\section*{Model, coordinates and results}

Two fluids made of equal-sized molecules differ, in the van der Waals model, in their attractions alone. Write $x$ for the mole fraction of component 2, $v$ for the molar volume, $b$ for the common excluded volume and $a_{ij}$ for the attraction constants, with $a_{11},a_{22}>0$ and $a_{12}\ge 0$. The mixture obeys
\begin{equation}
p=\frac{RT}{v-b}-\frac{a(x)}{v^2},\qquad
a(x)=a_{11}(1-x)^2+2a_{12}x(1-x)+a_{22}x^2 .
\end{equation}
Integrating $-p$ over $v$ from the ideal-gas limit gives the molar Helmholtz energy
\begin{equation}
A=A^\circ+RT\left[x\ln x+(1-x)\ln(1-x)\right]-RT\ln\frac{v-b}{v^\circ}-\frac{a(x)}{v},
\end{equation}
where $A^\circ$ is linear in $x$ at fixed $T$ and $v^\circ$ is a constant reference volume.

With $S=a_{11}+a_{22}$, the coordinates of the van Konynenburg--Scott diagram are
\begin{equation}
\zeta=\frac{a_{22}-a_{11}}{S},\qquad
\Lambda=\frac{a_{11}-2a_{12}+a_{22}}{S}.
\end{equation}
An azeotropic pair means a liquid and a vapour of equal composition, $0<x<1$, with different volumes, $\partial p/\partial v<0$ in each, and equal $T$, $p$, $\mu_1$ and $\mu_2$. The case $\zeta=\Lambda=0$, where $a$ is constant, is set aside. Three results follow.

\begin{itemize}
\item Azeotropic pairs exist if and only if $|\Lambda|>|\zeta|$. They lie at $x^*=(\Lambda-\zeta)/(2\Lambda)$, at temperatures below $8a(x^*)/(27Rb)$.
\item For $\Lambda>0$ the consolute temperature in the close-packed limit $v\to b$ is $T_u=\Lambda S/(2Rb)$.
\item The geometric mean $a_{12}=\sqrt{a_{11}a_{22}}$ is the curve $\Lambda=1-\sqrt{1-\zeta^2}$.
\end{itemize}

\section*{Route 1: exchange potential and local curvature}

\textbf{Azeotropy.} Replacing molecules of component 1 by molecules of component 2 at fixed volume changes the Helmholtz energy by
\begin{equation}
\mu_2-\mu_1=\left(\frac{\partial A}{\partial x}\right)_{T,v}
=\frac{\partial A^\circ}{\partial x}+RT\ln\frac{x}{1-x}-\frac{a'(x)}{v}.
\end{equation}
Between liquid (L) and vapour (V) of the same $x$ and $T$, the first two terms cancel. Equal chemical potentials therefore require
\begin{equation}
a'(x)\left(\frac{1}{v_L}-\frac{1}{v_V}\right)=0 ,
\end{equation}
and, since the volumes differ, $a'(x)=0$. The definitions give $a_{11}=S(1-\zeta)/2$, $a_{22}=S(1+\zeta)/2$ and $a_{12}=S(1-\Lambda)/2$, so that
\begin{equation}
a'(x)=S(\zeta-\Lambda+2\Lambda x),\qquad a''(x)=2S\Lambda .
\end{equation}
The zero is
\begin{equation}
x^*=\frac{\Lambda-\zeta}{2\Lambda}=\frac12-\frac{\zeta}{2\Lambda},
\end{equation}
which lies between 0 and 1 exactly when $|\zeta|<|\Lambda|$. For $\Lambda=0$ and $\zeta\ne0$ there is no zero.

Conversely, hold the composition at $x^*$. The isotherm is that of a pure van der Waals fluid with constants $a(x^*)$ and $b$. Below its critical temperature $8a(x^*)/(27Rb)$, Maxwell's construction supplies two volumes with equal $p$ and equal molar Gibbs energy $G=(1-x)\mu_1+x\mu_2$. Because $a'(x^*)=0$, the difference $\mu_2-\mu_1$ is equal too, and hence so is each potential.

Local stability against a change of composition is a further condition. At $x^*$ the mixed derivative $A_{xv}=a'/v^2$ vanishes, so each phase is locally stable if
\begin{equation}
A_{xx}=\frac{RT}{x(1-x)}-\frac{2S\Lambda}{v}>0 .
\end{equation}
This holds for every $\Lambda<0$. For $\Lambda>0$ it is ensured by $T>T_u$, because $v>b$ and $x(1-x)\le 1/4$.

\textbf{Consolute temperature.} At fixed $T$ and $p$ the curvature of the Gibbs energy is
\begin{equation}
G_{xx}=A_{xx}-\frac{A_{xv}^2}{A_{vv}},\qquad
A_{vv}=\frac{RT}{(v-b)^2}-\frac{2a}{v^3}.
\end{equation}
As $p\to\infty$ at fixed $T$, $v\to b$ and $A_{vv}\to\infty$, while $A_{xv}$ stays finite. Thus
\begin{equation}
G_{xx}\to\frac{RT}{x(1-x)}-\frac{2S\Lambda}{b}.
\end{equation}
It vanishes at $RT=2S\Lambda x(1-x)/b$. The highest such temperature belongs to $x=1/2$ and equals $T_u=\Lambda S/(2Rb)$.

\textbf{Geometric mean.} From the expressions for $a_{11}$ and $a_{22}$, $\sqrt{a_{11}a_{22}}=(S/2)\sqrt{1-\zeta^2}$. Equating this to $a_{12}=S(1-\Lambda)/2$ gives $\Lambda=1-\sqrt{1-\zeta^2}$.

\section*{Route 2: pressure extremum and tangent distance}

\textbf{Azeotropy.} At fixed $T$ and $x$, let $p_e(x)$ be the pressure at which the liquid and vapour roots have equal molar Gibbs energies, $G_L=G_V$. Every azeotropic pair lies on this curve. Differentiating the equality along it gives
\begin{equation}
\left(\frac{\partial G_L}{\partial x}-\frac{\partial G_V}{\partial x}\right)_{T,p}
+(v_L-v_V)\frac{dp_e}{dx}=0 .
\end{equation}
The slopes agree if and only if $dp_e/dx=0$. Since $\mu_1$ and $\mu_2$ are the intercepts of the tangent to $G(x)$ at $x=0$ and $x=1$, equal values and equal slopes mean equal chemical potentials.

The part of $G$ that depends on volume is
\begin{equation}
g=pv-RT\ln\frac{v-b}{v^\circ}-\frac{a}{v},
\end{equation}
and it is stationary in $v$ at both roots. A change of $a$ at fixed $T$ therefore keeps the two values equal when
\begin{equation}
v_L\,dp_e-\frac{da}{v_L}=v_V\,dp_e-\frac{da}{v_V},
\qquad\text{so}\qquad
\frac{dp_e}{da}=-\frac{1}{v_Lv_V}<0 .
\end{equation}
The pressure $p_e$ is stationary in $x$ precisely where $a$ is. Completing the square for $\Lambda\neq0$,
\begin{equation}
a(x)=\frac{S(2\Lambda-\Lambda^2-\zeta^2)}{4\Lambda}
+S\Lambda\left(x-\frac{\Lambda-\zeta}{2\Lambda}\right)^2 ,
\end{equation}
shows the vertex at $x^*$, inside the composition range if and only if $|\Lambda|>|\zeta|$. For $\Lambda=0$ and $\zeta\ne0$, $a$ is a sloping line without a vertex. The two roots exist at $x^*$ below the critical temperature $8a(x^*)/(27Rb)$. The sign of $dp_e/da$ adds the type: $p_e$ has a maximum at $x^*$ for $\Lambda>0$ and a minimum for $\Lambda<0$.

\textbf{Consolute temperature.} As $p\to\infty$, the equation of state gives $p(v-b)\to RT$, so
\begin{equation}
g-\left[pb+RT+RT\ln\frac{pv^\circ}{RT}\right]\to-\frac{a(x)}{b}.
\end{equation}
The bracket is independent of composition. Since $a(x)=(1-x)a_{11}+xa_{22}-S\Lambda x(1-x)$, the composition-dependent Gibbs energy is, apart from a linear function of $x$,
\begin{equation}
RT\left[x\ln x+(1-x)\ln(1-x)\right]+w\,x(1-x),\qquad w=\frac{S\Lambda}{b}.
\end{equation}
Its height at $x$ above the tangent drawn at $y$ is
\begin{equation}
D=RT\,K-w(x-y)^2,\qquad
K=x\ln\frac{x}{y}+(1-x)\ln\frac{1-x}{1-y}.
\end{equation}
At $x=y$, $K$ and its slope vanish, and everywhere $\partial^2K/\partial x^2=1/[x(1-x)]\ge4$. Hence $K\ge2(x-y)^2$ and
\begin{equation}
D\ge(2RT-w)(x-y)^2 .
\end{equation}
For $RT\ge w/2$ no tangent is undercut, and every composition remains one phase. For $RT<w/2$ take $y=1/2$: as $x\to1/2$, $K/(x-1/2)^2\to2$, so $D<0$ nearby and the mixture separates. The border is $T_u=w/(2R)=\Lambda S/(2Rb)$.

\textbf{Geometric mean.} Set $a_{11}=S\cos^2\theta$ and $a_{22}=S\sin^2\theta$ with $0<\theta<\pi/2$. Then $\zeta=-\cos2\theta$, and the geometric mean makes $2a_{12}=S\sin2\theta$, so $\Lambda=1-\sin2\theta$. As $\sin2\theta>0$, this is $\Lambda=1-\sqrt{1-\zeta^2}$. For $\zeta\ne0$, $\sin2\theta+|\cos2\theta|>1$; thus $\Lambda<|\zeta|$, and this part of the curve has no azeotropes.

\section*{What each route assumes}

Both routes assume the van der Waals equation, equal $b$, quadratic mixing of $a$, ideal-gas mixing at low density, and fluid phases without crystals.

Route 1 further assumes that $A(x,v)$ can be differentiated at the states compared. Its consolute temperature is the upper limit of local instability.

Route 2 assumes liquid and vapour roots that vary smoothly with composition around the azeotrope. Its consolute argument compares the Gibbs energy over the full range of $x$, so it tests global phase separation in the close-packed limit.

\section*{A nitrogen--methane-like process-gas pair}

Consider a model blend of liquefied process gases, with component 1 in the role of nitrogen and component 2 in that of methane. The assumed parameters are $a_{11}=0.14$ and $a_{22}=0.23$ J\,m$^3$\,mol$^{-2}$, and $b=40$ cm$^3$\,mol$^{-1}$. A departure from the geometric mean is written $a_{12}=(1-k)\sqrt{a_{11}a_{22}}$, with assumed $k=0.02$.

The pair has $\zeta=0.243$. The geometric mean would put it at $\Lambda=0.0300$; the chosen $k$ moves it to $\Lambda=0.0494$. Both values are below $|\zeta|$, so the model has no azeotrope: at every interior composition, coexisting liquid and vapour differ in composition. Vapour drawn from the liquid blend therefore does not carry the liquid's composition.

The comparison of $\Lambda$ with $|\zeta|$, which rules out an azeotrope for this pair, is drawn in the $(\zeta,\Lambda)$ plane for $\zeta\ge0$, with the model pair at $k=0.02$. Azeotropes exist above the line $\Lambda=\zeta$ and below the line $\Lambda=-\zeta$. The pair lies between these boundaries, close to the geometric-mean curve, which itself stays in the region without azeotropes for $\zeta>0$.

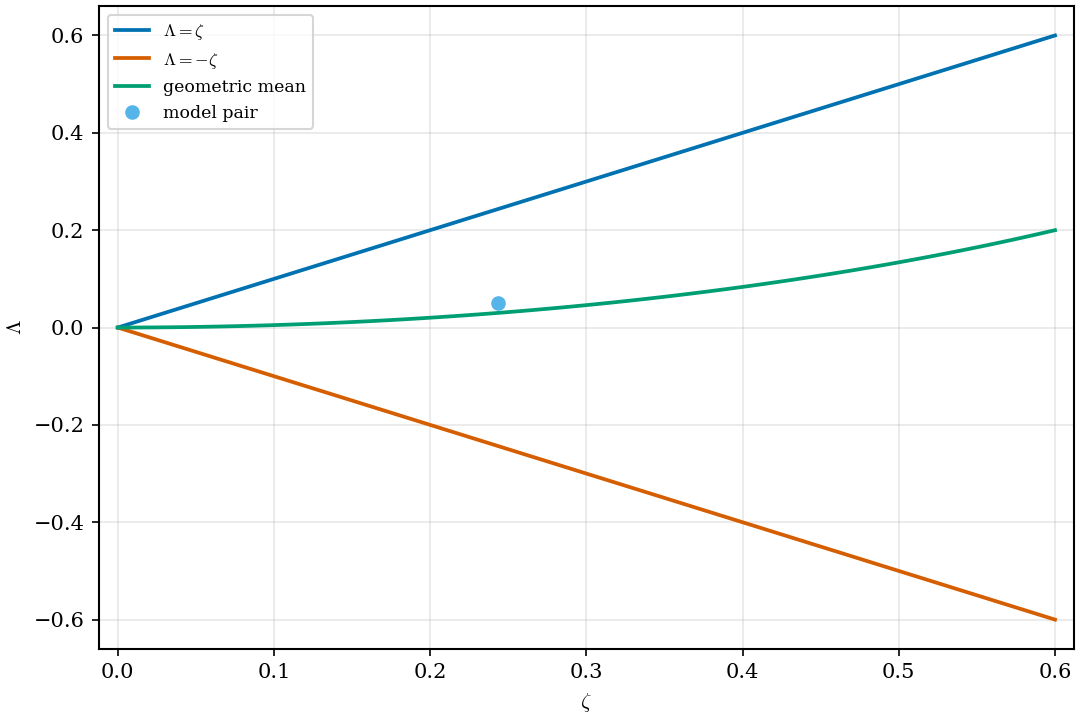

The boundaries $\Lambda=\pm\zeta$ correspond to $a_{12}=a_{11}$ and $a_{12}=a_{22}$. In terms of $k$, azeotropes are absent for
\begin{equation}
1-\sqrt{\frac{a_{22}}{a_{11}}}\le k\le1-\sqrt{\frac{a_{11}}{a_{22}}},
\end{equation}
here from $-0.282$ to $0.220$. Inserting $a_{12}$ into $T_u$ gives
\begin{equation}
T_u=\frac{(\sqrt{a_{22}}-\sqrt{a_{11}})^2}{2Rb}+\frac{k\sqrt{a_{11}a_{22}}}{Rb}.
\end{equation}
The first term is 16.7 K and the second 10.8 K, for a total of 27.5 K. The small departure $k$ thus adds more than half of the geometric-mean value to the close-packed consolute temperature, while leaving the pair on the same side of the azeotropy boundary.